# The first moment of a constant-surface diffusion profile

## The claim

**Student:** I want to test a solver for the dopant concentration $C(x,t)$ at depth $x$ and time $t$. The problem is

$$\frac{\partial C}{\partial t}=\frac{\partial}{\partial x}\left(D(C)\frac{\partial C}{\partial x}\right),\qquad C(x,0)=0\ \ (x>0),\qquad C(0,t)=C_s. \tag{1}$$

The diffusivity depends on the concentration, and I have no reference profile. What can I compare the output with?

**Lecturer:** With one integral. Define the Kirchhoff transform of the concentration and the first moment of the profile,

$$\Phi(C)=\int_0^C D(c)\,dc,\qquad M(t)=\int_0^\infty x\,C(x,t)\,dx .$$

The moment is not divided by the dose. With $\Phi_s=\Phi(C_s)$, the claim is

$$M(t)=\Phi_s\,t=t\int_0^{C_s}D(c)\,dc. \tag{2}$$

The premises are that $C_s$ is constant, that the surface stays at $x=0$, and that $D$ is a continuous, positive function of $C$ with no explicit dependence on $x$ or $t$. The profile must also decay with depth, in a sense I will state when we use it.

**Student:** I doubt it. The flux at each depth depends on the local concentration and slope, so the growth of $M$ should depend on the shape of the profile. Your right-hand side contains no shape.

**Lecturer:** Then we build a model small enough to solve and watch the shape cancel. As a model of phosphorus in silicon, assume a constant plus a quadratic term,

$$D(C)=D_0+D_2\left(\frac{C}{n_r}\right)^2 ,$$

with the assumed parameters $D_0$ = 10⁻¹⁴ cm²/s and $D_2$ = 3 × 10⁻¹⁵ cm²/s and an assumed reference concentration $n_r$ = 10¹⁹ cm⁻³. Hold the surface at $C_s$ = 10²⁰ cm⁻³. The numbers that follow belong to this model. In terms of $u=C/C_s$ and $\beta=(D_2/D_0)(C_s/n_r)^2$,

$$D=D_0(1+\beta u^2),\qquad \Phi=D_0C_s\,\varphi(u),\qquad \varphi(u)=u+\frac{\beta u^3}{3}. \tag{3}$$

Write $\varphi_s=\varphi(1)=1+\beta/3$. Here $\beta$ = 30, so the diffusivity at the surface is 31 times $D_0$. Further, $\varphi_s$ = 11, and the claimed growth rate of the moment is $\Phi_s$ = 1.10 × 10⁷ cm⁻¹ s⁻¹.

## Two sites

**Lecturer:** Put sites at depths $x_j=jh$. Site 0 is held at $C_s$, and each site $j\ge1$ stands for a cell of width $h$ that holds a dose $hC_j$ per unit area. Count the flux as positive into the depth, so that $J=-D\,\partial C/\partial x=-\partial\Phi/\partial x$. If the flux between two neighbouring sites is uniform, $\Phi$ is linear between them. We adopt the resulting flux as the rule for the face between the cells:

$$J_{j-1/2}=\frac{\Phi(C_{j-1})-\Phi(C_j)}{h},\qquad \frac{dC_j}{dt}=\frac{J_{j-1/2}-J_{j+1/2}}{h}. \tag{4}$$

Make the last site a collector. It keeps whatever arrives, and its neighbour sees it as empty, so its concentration is replaced by zero in the flux rule. The moment of a chain of $N$ sites is

$$M_h=h\sum_{j=1}^{N}x_jC_j=h^2\sum_{j=1}^{N}jC_j. \tag{5}$$

**Student:** Then one site would do. A collector at depth $h$ fills at the rate $\Phi_s/h^2$, which gives $M_h=h^2C_1=\Phi_s t$. But that does not answer my objection, because no flux in it depends on an unknown concentration.

**Lecturer:** So the smallest chain with something to cancel has two sites: an ordinary one at $h$ and the collector at $2h$. With $u_j=C_j/C_s$ and the scaled time $\tau=D_0t/h^2$, the flux into site 1 is $\varphi_s-\varphi(u_1)$ and the flux out of it is $\varphi(u_1)$, both in units of $D_0C_s/h$. Therefore

$$\frac{du_1}{d\tau}=\varphi_s-2\varphi(u_1),\qquad \frac{du_2}{d\tau}=\varphi(u_1),\qquad u_1(0)=u_2(0)=0. \tag{6}$$

The moment is $M_h=C_sh^2m$ with $m=u_1+2u_2$. Add twice the second equation to the first:

$$\frac{dm}{d\tau}=\varphi_s,\qquad m=\varphi_s\tau,\qquad M_h=C_sh^2\varphi_s\frac{D_0t}{h^2}=\Phi_s t. \tag{7}$$

The spacing has dropped out, and so has the unknown $u_1$.

**Student:** The cancellation needs the factor 2 in the first equation to match the weight 2 of the collector. Why should they match?

**Lecturer:** Read each face flux as the difference of two opposite streams, with each site sending out a stream equal to its own $\varphi$ in both directions. Site 1 sends $\varphi(u_1)$ back to the surface and $\varphi(u_1)$ on to the collector. The first stream moves dopant up by one spacing and the second moves the same amount down by one spacing, so together they leave the moment unchanged, whatever $u_1$ is. The surface sends the stream $\varphi_s$ down by one spacing, and that stream has no opposite partner. It accounts for the whole growth of $m$.

## The closed-form solution

**Student:** Adding two equations is not solving them. I want to see $u_1$ and $u_2$ separately, and I want to see that they are nonlinear in time.

**Lecturer:** Start with the stationary value $a$ of $u_1$, defined by $2\varphi(a)=\varphi_s$. Since $\varphi$ increases from 0 to $\varphi_s$ as $u$ goes from 0 to 1, there is one such value in that interval. For $\beta>0$ substitute $a=(2/\sqrt\beta)\sinh\theta$. The identity $\sinh3\theta=3\sinh\theta+4\sinh^3\theta$ turns $\varphi(a)$ into $2\sinh3\theta/(3\sqrt\beta)$, and hence

$$a=\frac{2}{\sqrt\beta}\,\sinh\left[\frac13\,\operatorname{arsinh}\frac{\sqrt\beta\,(3+\beta)}{4}\right]. \tag{8}$$

For our parameters $a$ = 0.7787. The rate of change of $u_1$ now factorises:

$$\varphi_s-2\varphi(u)=\frac{2\beta}{3}(a-u)P(u),\qquad P(u)=\left(u+\frac a2\right)^2+w^2,\qquad w^2=\frac{3a^2}{4}+\frac3\beta .$$

Because $P(u)+(u+2a)(a-u)=3(1+\beta a^2)/\beta$, its reciprocal splits into partial fractions,

$$\frac{1}{\varphi_s-2\varphi(u)}=\frac{1}{2(1+\beta a^2)}\left[\frac{1}{a-u}+\frac{u+2a}{P(u)}\right].$$

Integrating from 0 to $u_1$ gives the time at which site 1 reaches that value:

$$\tau(u_1)=\frac{1}{2(1+\beta a^2)}\left[\ln\frac{a}{a-u_1}+\frac12\ln\frac{P(u_1)}{P(0)}+\frac{3a}{2w}\left(\arctan\frac{2u_1+a}{2w}-\arctan\frac{a}{2w}\right)\right]. \tag{9}$$

The first logarithm diverges as $u_1\to a$, so $u_1$ rises towards $a$ without reaching it in a finite time. For the collector, divide the second equation of (6) by the first:

$$u_2=\int_0^{u_1}\frac{\varphi(v)\,dv}{\varphi_s-2\varphi(v)}. \tag{10}$$

The integrand equals $-\tfrac12+\tfrac12\varphi_s/[\varphi_s-2\varphi(v)]$, so $u_2=\tfrac12[\varphi_s\tau(u_1)-u_1]$. Together with (9), this is the complete solution, with $u_1$ as the parameter.

**Student:** That last formula is (7) rearranged. If you use it to fill a table, the agreement will be built in.

**Lecturer:** Then take $u_2$ from a numerical quadrature of (10), and take the time from the logarithms and arctangents of (9). Choose $h$ = 50 nm, which makes the time unit $h^2/D_0$ = 2500 s. The third column gives the collector's share of the growth rate of the moment, $2\varphi(u_1)/\varphi_s$.

| $u_1$ | $u_2$ | Collector's share (%) | $t$ (s) | $M_h$ (cm⁻¹) | $\Phi_s t$ (cm⁻¹) |
|---|---|---|---|---|---|
| 0.2 | 0.002253 | 5.09 | 46.48 | 5.1126 × 10⁸ | 5.1126 × 10⁸ |
| 0.5 | 0.03152 | 31.8 | 128.0 | 1.4076 × 10⁹ | 1.4076 × 10⁹ |
| 0.7 | 0.1531 | 75.1 | 228.7 | 2.5157 × 10⁹ | 2.5157 × 10⁹ |
| 0.77 | 0.4468 | 97.0 | 378.1 | 4.1590 × 10⁹ | 4.1590 × 10⁹ |

In the first row site 1 supplies most of the growth, and in the last row the collector does. Neither contribution is linear in time, yet the last two columns agree.

Two bent curves add up to a straight line: as the contribution $h^2C_1$ of site 1 levels off, the collector's contribution $2h^2C_2$ steepens by just as much. The figure draws both against time from (9) and (10), for $\beta$ = 30 and $h$ = 50 nm. The points are their sums $M_h$ from the table, and they lie on the line $\Phi_s t$.

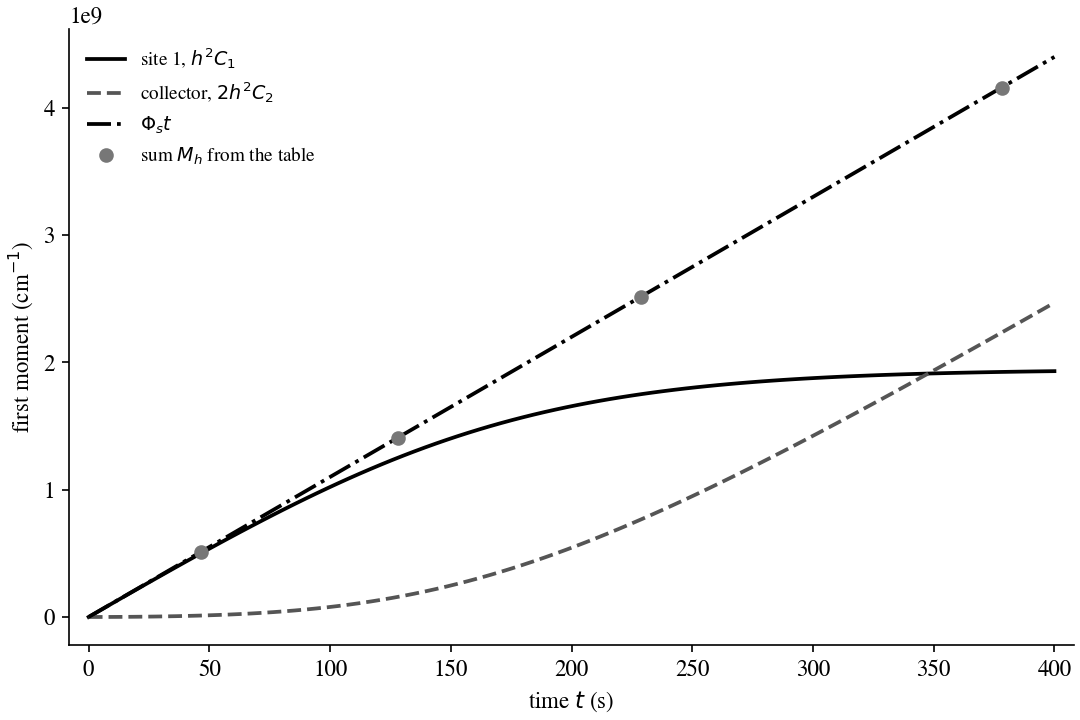

For $\beta=0$ you can write both concentrations as explicit functions of time. Solving the first equation of (6) and integrating the result gives

$$u_1=\frac{1-e^{-2\tau}}{2},\qquad u_2=\frac\tau2-\frac{1-e^{-2\tau}}{4}.$$

The exponentials cancel in $u_1+2u_2=\tau$.

## From two sites to the half-space

**Student:** I still distrust the collector. A half-space has no such thing, and you may have chosen it to make the answer come out.

**Lecturer:** Take a chain of any length $N$, with no flux beyond the last site, and leave the face fluxes unspecified for the moment. The flux $J_{j-1/2}$ enters site $j$, which has weight $j$, and leaves site $j-1$, which has weight $j-1$. The weights differ by one, so

$$\frac{dM_h}{dt}=h\sum_{j=1}^{N}J_{j-1/2}. \tag{11}$$

Now insert the flux rule (4). The sum telescopes, leaving the surface value of $\Phi$ minus the value used at the last site. With a collector that last value is zero, and the rate is $\Phi_s$ for every $N$. If the last site is instead an ordinary cell against a reflecting wall, the rate is $\Phi_s-\Phi(C_N)$.

**Student:** So the far boundary does matter. What does the differential equation say?

**Lecturer:** Work on a slab $0<x<L$. Assume that the solution is bounded, that it is smooth for $t>0$, and that its surface flux is finite for $t>0$. Equation (1) reads $\partial C/\partial t=\partial^2\Phi/\partial x^2$, and integration by parts gives

$$\frac{d}{dt}\int_0^L xC\,dx=\left[x\frac{\partial\Phi}{\partial x}-\Phi\right]_0^L=\Phi_s-\Phi\big(C(L,t)\big)-L\,J(L,t).$$

The unknown surface flux is multiplied by $x=0$ and disappears. The slab starts empty, so integration over time yields

$$\int_0^L xC\,dx=\Phi_s t-\int_0^t\Big[\Phi\big(C(L,t')\big)+L\,J(L,t')\Big]dt'. \tag{12}$$

This one equation covers three far boundaries.

1. **A reflecting wall.** Here $J(L,t)=0$, and the moment falls short of $\Phi_s t$ by the time integral of $\Phi$ at the wall. The chain with a wall has the same deficit, with $C_N$ as the wall value.
2. **A perfect sink.** Here $C(L,t)=0$, and the time integral of $J(L,t)$ is the absorbed dose $Q_L$. Then $\int_0^L xC\,dx+LQ_L=\Phi_s t$.
3. **The half-space.** Assume that $C(L,t')$ and $L\,J(L,t')$ tend to zero as $L\to\infty$, uniformly for $0<t'\le t$. This is the decay premise. The last integral in (12) then vanishes, and (2) follows.

The two-site model is the second case with $L=2h$. The term $h^2C_1$ stands for the moment inside the slab, and $hC_2$ is the absorbed dose, counted at the depth where it was absorbed. The collector is thus the discrete form of a boundary term in (12).

**Student:** I can check the third case for constant $D$. The profile is $C=C_s\operatorname{erfc}\big(x/2\sqrt{D_0t}\big)$, and $\int_0^\infty z\operatorname{erfc}z\,dz=\tfrac14$. That makes the moment $4D_0t\,C_s/4=D_0C_st$, which is (2) with $\Phi_s=D_0C_s$. It is also the two-site result $m=\tau$.

**Lecturer:** And for the quadratic model, (2) and (3) give

$$M(t)=\left(D_0C_s+\frac{D_2C_s^3}{3n_r^2}\right)t .$$

After 3600 s this is 3.96 × 10¹⁰ cm⁻¹, for the half-space and for the two sites alike.

## What agreement does not establish

**Student:** That worries me. If two sites give the same moment as the half-space, can a bad solver pass the test?

**Lecturer:** It can, and the identity itself lets us prove that the two-site dose is wrong. Let $Q=\int_0^\infty C\,dx$ be the half-space dose. By the maximum principle for (1), $0\le C\le C_s$. Compare $C$ with a box profile $B(x)$ of the same dose, equal to $C_s$ down to the depth $\ell=Q/C_s$ and zero beyond it.

Above that depth, both $x-\ell$ and $C-B$ are negative or zero. Below it, both are positive or zero. Hence $\int_0^\infty(x-\ell)(C-B)\,dx\ge0$. The term containing the constant $\ell$ drops out because the doses are equal, which leaves $M\ge C_s\ell^2/2=Q^2/(2C_s)$. With (2),

$$Q\le\sqrt{2C_s\Phi_s t}. \tag{13}$$

The two sites hold the dose $Q_h=h(C_1+C_2)$. None of it is counted deeper than $2h$, so $Q_h\ge M_h/(2h)=\Phi_s t/(2h)$. This lower bound grows linearly in time and overtakes (13) at $t=8h^2C_s/\Phi_s$, which is 1820 s.

At 3600 s the half-space holds at most 2.81 × 10¹⁵ cm⁻², while the two sites hold at least 3.96 × 10¹⁵ cm⁻². Their moments are equal and their doses are not. Agreement with (2) is necessary for a correct profile, but it is not sufficient.

## What disagreement reveals

**Student:** Then why not simply check that the dose in my cells equals the time integral of the flux through the first face?

**Lecturer:** Because that balance holds for any rule that assigns one flux to each face, whereas the moment also depends on which rule it is. Define the relative defect

$$E=\frac{M_h}{\Phi_s t}-1=\frac{m}{\varphi_s\tau}-1 .$$

Let $l$ and $r$ be the values of $u$ on the shallow and deep sides of a face. The scaled flux of rule (4) can be written as a coefficient times a difference:

$$\varphi(l)-\varphi(r)=k(l,r)\,(l-r),\qquad k(l,r)=1+\frac\beta3\left(l^2+lr+r^2\right). \tag{14}$$

Suppose you replace $k$ by the mean of the two scaled diffusivities, $1+\beta(l^2+r^2)/2$, or by the scaled diffusivity at the mean concentration, $1+\beta(l+r)^2/4$. Subtracting (14) shows that the flux becomes

$$\varphi(l)-\varphi(r)+\kappa\beta\,(l-r)^3,$$

with $\kappa=1/6$ for the first choice and $\kappa=-1/12$ for the second. The cubic terms do not telescope in (11). For two sites, with zero on the deep side of the collector's face,

$$\frac{dm}{d\tau}=\varphi_s+\kappa\beta\left[(1-u_1)^3+u_1^3\right]. \tag{15}$$

**Student:** The extra term changes as the site fills. Could it average out over the run?

**Lecturer:** It cannot change sign. With either choice, $u_1$ rises when it equals 0 and falls when it equals 1, so it stays between those values. The bracket equals $1-3u_1(1-u_1)$ and therefore lies between $1/4$ and 1. Since $E$ is the time average of the extra term divided by $\varphi_s$, it lies between $\kappa\beta/(4\varphi_s)$ and $\kappa\beta/\varphi_s$ at every time.

The table gives these limits for our parameters. Its last column comes from integrating the modified two-site equations up to $u_1$ = 0.5, by quadrature in $u_1$ as before.

| Face coefficient | $\kappa\beta/(4\varphi_s)$ (%) | $\kappa\beta/\varphi_s$ (%) | $E$ (%) |
|---|---|---|---|
| Rule (14) | 0 | 0 | 0 |
| Mean of the diffusivities | 11.4 | 45.5 | 20.8 |
| Diffusivity at the mean concentration | −5.68 | −22.7 | −11.3 |

All three rules pass your dose balance. The moment tells them apart, provided that $\beta$ is not zero.

**Student:** So far time has been continuous. My solver takes finite steps, and their error should spoil the identity even with rule (14).

**Lecturer:** That depends on how the step is made. The first right-hand side of (6) plus twice the second equals $\varphi_s$ at whatever value of $u_1$ you evaluate them. A forward Euler step evaluates both at the old value. A backward Euler step, with its implicit equations solved, evaluates both at the new value. Either step raises $m$ by $\varphi_s\Delta\tau$, however large $\Delta\tau$ is.

Take a single forward step of 500 s from the empty state, so that $\Delta\tau$ = 0.200. It gives $u_2=0$ and $u_1=\varphi_s\Delta\tau$ = 2.20. That puts site 1 above the surface concentration, and still $E=0$.

**Student:** Then I would take an implicit step, and keep it linear by freezing the face coefficients at their old values.

**Lecturer:** In the empty state those coefficients are $k(1,0)=\varphi_s$ and $k(0,0)=1$. Your first step is therefore

$$u_1=\Delta\tau\left[\varphi_s(1-u_1)-u_1\right],\qquad u_2=\Delta\tau\,u_1 .$$

Its solution is $u_1=\varphi_s\Delta\tau/[1+(1+\varphi_s)\Delta\tau]$, and the moment is $m=(1+2\Delta\tau)u_1$. Using $\varphi_s-1=\beta/3$, we obtain

$$E=-\frac{\beta\,\Delta\tau/3}{1+(1+\varphi_s)\Delta\tau}. \tag{16}$$

For the same step, $u_1$ = 0.647, which is below the surface value, but $E$ = −58.8 %. An old coefficient multiplied by a new difference is no longer a difference of $\varphi$, so the sum of the fluxes does not telescope.

**Student:** So I form the sum (5) from my output and compare it with $t$ times the integral of $D$ from 0 to $C_s$. What may I conclude?

**Lecturer:** Suppose that your solver uses the flux rule (4) on a uniform grid, with a collector at the far end and with forward or fully solved backward Euler steps. Then its equations imply $E=0$ for every spacing and every step, and a nonzero value means that those equations have not been satisfied. A reflecting wall lowers the moment by the accumulated $\Phi(C_N)$. Other face rules and frozen coefficients can change it through the sum of fluxes in (11), as (15) and (16) show for two sites in the quadratic model with $\beta>0$. In each case the half-space value to compare with is $\Phi_s t$, which follows from $D(C)$, $C_s$ and the elapsed time without solving for the profile.